# Partial self-inductance of a rectangular bar

**Student:** A redistribution trace 5 mm long, 10 µm wide and 5 µm thick is said to have

$$L_p\simeq\frac{\mu_0 l}{2\pi}\left[\ln\frac{2l}{w+t}+\frac12\right].$$

I object at once. Inductance belongs to a closed loop, and a straight bar isn't one.

**Lecturer:** Then we start from the closed loop. Take SI units, permeability $\mu_0$ everywhere and quasi-static current. The magnetic energy of a closed circuit carrying current $I$ is

$$\frac12 L I^2=\frac{\mu_0}{8\pi}\iint\frac{\mathbf J(\mathbf r)\cdot\mathbf J(\mathbf r')}{|\mathbf r-\mathbf r'|}\,dV\,dV'.$$

Cut the circuit into pieces. The double integral becomes a sum over pairs of pieces. The term that pairs a piece with itself defines its partial self-inductance:

$$L_p=\frac{\mu_0}{4\pi I^2}\iint_{\text{piece}}\frac{\mathbf J\cdot\mathbf J'}{|\mathbf r-\mathbf r'|}\,dV\,dV'.$$

The terms that pair different pieces are partial mutual inductances. The sum of all terms is the loop inductance.

**Student:** And the current distribution?

**Lecturer:** It is a premise: $J=I/(wt)$, uniform and along the bar. Then $L_p$ is the average, over two independent, uniformly distributed points of the cross-section, of the mutual inductance of two parallel filaments through those points. For filaments of length $l$ at distance $r$, side by side,

$$M(r)=\frac{\mu_0}{4\pi}\int_0^l\!\!\int_0^l\frac{dz\,dz'}{\sqrt{(z-z')^2+r^2}}
=\frac{\mu_0}{2\pi}\int_0^l\frac{l-u}{\sqrt{u^2+r^2}}\,du .$$

The factor $2(l-u)$ counts the pairs with $|z-z'|=u$. The integral gives

$$M(r)=\frac{\mu_0}{2\pi}\left[l\,\operatorname{arsinh}\frac lr-\sqrt{l^2+r^2}+r\right].$$

## The smallest model

**Student:** For a smallest model I'd take two filaments, each with half the current. Why integrate over a section at all?

**Lecturer:** Let $r\to0$ in $M(r)$.

**Student:** The arsinh grows without bound. So each filament has infinite inductance with itself.

**Lecturer:** And any finite number of filaments inherits those infinite self-terms. The current has to be spread along at least one transverse direction. So take a tape of width $W$ and zero thickness, with one current mode: uniform across $W$. There is one basis function and one transverse coordinate.

Two independent points on the width have separation $s$ with probability density $2(W-s)/W^2$. Hence

$$L_{\text{tape}}=\frac{2}{W^2}\int_0^W (W-s)\,M(s)\,ds .$$

**Student:** That still has a logarithmic singularity at $s=0$.

**Lecturer:** It is integrable. Write $D=\sqrt{l^2+W^2}$. Integration by parts gives the three pieces:

$$\int_0^W\!(W-s)\operatorname{arsinh}\frac ls\,ds=\frac{W^2}{2}\operatorname{arsinh}\frac lW+lW\operatorname{arsinh}\frac Wl-\frac{l(D-l)}{2},$$

$$\int_0^W\!(W-s)\sqrt{l^2+s^2}\,ds=\frac{W^2D}{2}+\frac{l^2W}{2}\operatorname{arsinh}\frac Wl-\frac{D^3-l^3}{3},$$

$$\int_0^W\!(W-s)\,s\,ds=\frac{W^3}{6}.$$

Multiply the first by $l$, subtract the second and add the third. The terms $-l^2D/2-W^2D/2$ combine to $-D^3/2$, because $D^2=l^2+W^2$. After multiplication by $2/W^2$,

$$\boxed{L_{\text{tape}}=\frac{\mu_0}{2\pi}\left[l\operatorname{arsinh}\frac lW+\frac{l^2}{W}\operatorname{arsinh}\frac Wl+\frac{l^3+W^3-(l^2+W^2)^{3/2}}{3W^2}\right]}$$

This holds for any ratio $W/l$, under the premises of uniform current and zero thickness.

**Student:** I see no $\tfrac12$ in it.

**Lecturer:** Set $x=W/l$, take out a factor $l$ and expand for small $x$:

- $\operatorname{arsinh}(1/x)=\ln(2/x)+x^2/4+O(x^4)$
- $\operatorname{arsinh}(x)/x=1-x^2/6+O(x^4)$
- $\left[1+x^3-(1+x^2)^{3/2}\right]/(3x^2)=-\tfrac12+x/3-x^2/8+O(x^4)$

The sum is

$$L_{\text{tape}}=\frac{\mu_0 l}{2\pi}\left[\ln\frac{2l}{W}+\frac12+\frac{W}{3l}-\frac{W^2}{24l^2}+O\!\left(\frac{W^4}{l^4}\right)\right].$$

**Student:** So the $\tfrac12$ is $1-\tfrac12$, and for the tape it isn't a rounded number.

**Lecturer:** Correct. It is the limit of the bracket minus $\ln(2l/W)$ as $W/l\to0$. With $t=0$ and $w=W$, your formula is the leading part of this expansion.

**Student:** Numbers, please.

**Lecturer:** Give the tape the width $W=w+t=$ 15 µm and the trace's length. The prefactor $\mu_0l/(2\pi)$ is 1.000 nH. The closed form gives 7.0033 nH, and the leading expression gives 7.0023 nH. The first correction, $W/(3l)$ times the prefactor, is 0.0010 nH.

## From the tape to the bar

**Student:** You slipped in $W=w+t$. My trace has a thickness. Why should a bar behave like a tape whose width is the *sum* of its sides?

**Lecturer:** That needs a calculation. First separate length from cross-section. For one pair of points put $q=r/l$ and $\sigma=\sqrt{1+q^2}-1$. Since $\operatorname{arsinh}(1/q)=\ln[(2+\sigma)/q]$,

$$M(r)=\frac{\mu_0l}{2\pi}\left[\ln\frac{2l}{r}-1+h\right],\qquad h=\ln\!\left(1+\frac\sigma2\right)-\sigma+q .$$

Now $0\le\sigma\le q$ and $0\le\ln(1+\sigma/2)\le\sigma/2$. So $0\le h\le q$. Averaging over the section of the bar,

$$L_p=\frac{\mu_0l}{2\pi}\left[\ln\frac{2l}{R}-1+\delta\right],\qquad \ln R=\langle\ln r\rangle,\qquad 0\le\delta\le\frac{\sqrt{w^2+t^2}}{l}.$$

The length $R$ is the geometric mean distance of the section from itself. In the limit of a long bar the shape of the section enters through $R$ alone, because $\delta\to0$.

**Student:** For the tape, then, $R$ must reproduce the $\tfrac12$.

**Lecturer:** It does:

$$\ln R_{\text{tape}}=\frac{2}{W^2}\int_0^W(W-s)\ln s\,ds=\ln W-\frac32,$$

so $-1+\tfrac32=\tfrac12$. For the rectangle both coordinate differences have the triangular density, and

$$\ln R=\frac{2}{w^2t^2}J,\qquad J(w,t)=\int_0^w\!\!\int_0^t(w-x)(t-y)\ln(x^2+y^2)\,dy\,dx .$$

**Student:** That double integral looks unpleasant.

**Lecturer:** Differentiate instead of integrating. Twice with respect to $w$ and twice with respect to $t$ gives

$$\partial_w^2\partial_t^2J=\ln(w^2+t^2),$$

while $J$ and $\partial_wJ$ vanish at $w=0$, and $J$ and $\partial_tJ$ vanish at $t=0$. These conditions fix $J$. The difference $K$ of two solutions has $\partial_t^2(\partial_w^2K)=0$ with zero value and slope at $t=0$, so $\partial_w^2K=0$. Zero value and slope at $w=0$ then give $K=0$. The function

$$\begin{aligned}J={}&\frac{w^2t^2}{4}\ln(w^2+t^2)-\frac{w^4}{24}\ln\!\left(1+\frac{t^2}{w^2}\right)-\frac{t^4}{24}\ln\!\left(1+\frac{w^2}{t^2}\right)\\&+\frac{w^3t}{3}\arctan\frac tw+\frac{wt^3}{3}\arctan\frac wt-\frac{25}{24}w^2t^2\end{aligned}$$

satisfies the differential equation. For fixed $t>0$ it is of order $w^2$ as $w\to0$, and it is symmetric in $w$ and $t$, so it meets the boundary conditions too.

With $\rho=t/w$ this becomes

$$\begin{aligned}\ln\frac{R}{w+t}={}&\frac12\ln(1+\rho^2)-\ln(1+\rho)-\frac{\ln(1+\rho^2)}{12\rho^2}-\frac{\rho^2}{12}\ln\!\left(1+\frac1{\rho^2}\right)\\&+\frac{2\arctan\rho}{3\rho}+\frac{2\rho}{3}\arctan\frac1\rho-\frac{25}{12}.\end{aligned}$$

**Student:** This still depends on $\rho$. Your formula has no $\rho$ beyond $w+t$.

**Lecturer:** So we see how much the dependence matters. Write the leading bracket as $\ln[2l/(w+t)]+c$, with $c=-1-\ln[R/(w+t)]$. Also define an equivalent tape width $W_{\text{eq}}=e^{3/2}R$: the tape of that width has the same $R$ as the bar.

| $t/w$ | $R/(w+t)$ | $c$ | $W_{\text{eq}}/(w+t)$ |
|---|---|---|---|
| 0 (tape) | 0.2231 | 1/2 | 1 |
| 1/10 | 0.2236 | 0.4979 | 1.0021 |
| 1/2 (the trace) | 0.2236 | 0.4979 | 1.0021 |
| 1 (square) | 0.2235 | 0.4982 | 1.0018 |

**Student:** So the familiar-looking coefficient 0.2235 is the square's value, and replacing $c$ by $\tfrac12$ is an approximation for the bar.

**Lecturer:** Yes. The tape has $c=\tfrac12$ in closed form, and the tabulated bars have values close to it. Your trace has the same geometric mean distance as a tape 15.03 µm wide, while $w+t$ is 15 µm. That is the justification for using the sum of the sides.

The coefficient $c$ dips below $\tfrac12$ as the tape gains thickness, then rises slightly towards the square, and at its lowest it is only about 0.5 percent below the tape's value. Plotted is $c=-1-\ln[R/(w+t)]$ against $t/w$, on a vertical scale that magnifies this small difference. No other parameter has to be fixed, because $c$ depends on the ratio of the sides alone.

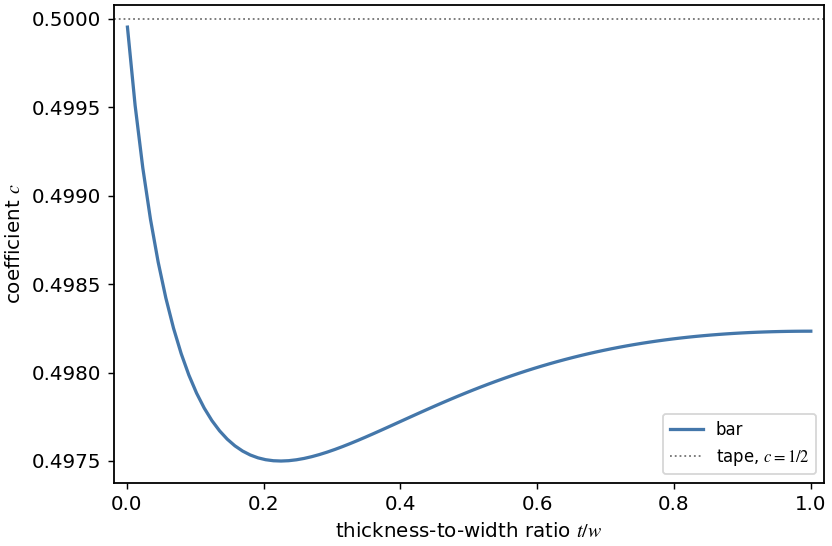

**Student:** I'd like the bar itself, with its finite length and without $c=\tfrac12$.

**Lecturer:** Average the full $M(r)$ over the rectangle numerically, with the densities we've just used:

| Calculation | $L_p$ in nH |
|---|---|
| Formula with $\tfrac12$ | 7.0023 |
| Tape of width $w+t$, closed form | 7.0033 |
| Bar, full average of $M(r)$ | 7.0010 |

The formula differs from the full average by 0.019 percent. Two terms make up the difference: the replacement of $c$ by $\tfrac12$, and the neglected $\delta$, which is 8.0 × 10⁻⁴ here and lies below its bound of 0.0022.

## Two objections to the logarithm

**Student:** An inductance ought to be proportional to length. Yours contains $l\ln l$. If I join two equal bars end to end, I should get twice the value.

**Lecturer:** You'd get twice the value plus the coupling of the halves. In leading order,

$$L_p(2l)-2L_p(l)=\frac{\mu_0l}{\pi}\ln2 .$$

This should be twice the mutual inductance of two collinear pieces that touch. For a long bar, treat them as collinear filaments:

$$M_{\text{halves}}=\frac{\mu_0}{4\pi}\int_0^l\!\!\int_l^{2l}\frac{dz'\,dz}{z'-z}
=\frac{\mu_0}{4\pi}\int_0^l\ln\frac{2l-z}{l-z}\,dz=\frac{\mu_0l}{2\pi}\ln2 .$$

Twice this is the difference above. The logarithm of the length records the coupling between different parts of the same bar.

**Student:** Then the cross-section. If I halve both $w$ and $t$, the resistance goes up fourfold. What happens to the inductance?

**Lecturer:** The sum $w+t$ is halved, so the leading expression rises by $(\mu_0l/2\pi)\ln2$, which is 0.693 nH. That is 9.90 percent of the original value.

## Back to a closed loop

**Student:** My first complaint isn't settled. What do I do with a number that belongs to no loop?

**Lecturer:** Add a return. Put an identical trace parallel to the first, side by side along the width, at a centre distance of $p=$ 100 µm, and let it carry the current back. Join the ends with pieces perpendicular to the traces. Perpendicular currents have $\mathbf J\cdot\mathbf J'=0$, so the long sides and the end pieces don't couple. The long sides contribute

$$L_{\text{sides}}=2(L_p-M_p).$$

The minus sign comes from the opposite current directions.

**Student:** And $M_p$ is another average of $M(r)$?

**Lecturer:** Yes, with one point in each section. Let $G$ be the geometric mean distance between the two sections. The bound $0\le h\le r/l$ applies again, so for $p,w,t\ll l$

$$M_p\simeq\frac{\mu_0l}{2\pi}\left[\ln\frac{2l}{G}-1\right],\qquad
L_{\text{sides}}\simeq\frac{\mu_0l}{\pi}\ln\frac GR .$$

**Student:** The $\ln l$ has cancelled!

**Lecturer:** It has, and the leading result is proportional to length, as you wanted. Here $G$ is 99.94 µm and $R$ is 3.354 µm. The leading expression gives 6.79 nH. With the full $M(r)$ in both averages, the sides contribute 6.75 nH.

**Student:** So the partial value is larger than half of what the sides contribute, because the return takes $M_p$ away from each bar.

**Lecturer:** Yes: half of $L_{\text{sides}}$ is $L_p-M_p$, and $M_p>0$ because every filament pair has a positive integrand. The bar's $L_p$ enters the loop together with its mutual terms. Under uniform current and $l\gg w+t$, its leading part is the tape's, with the tape's width replaced by $W_{\text{eq}}$; setting $W_{\text{eq}}\simeq w+t$ gives the formula you began with.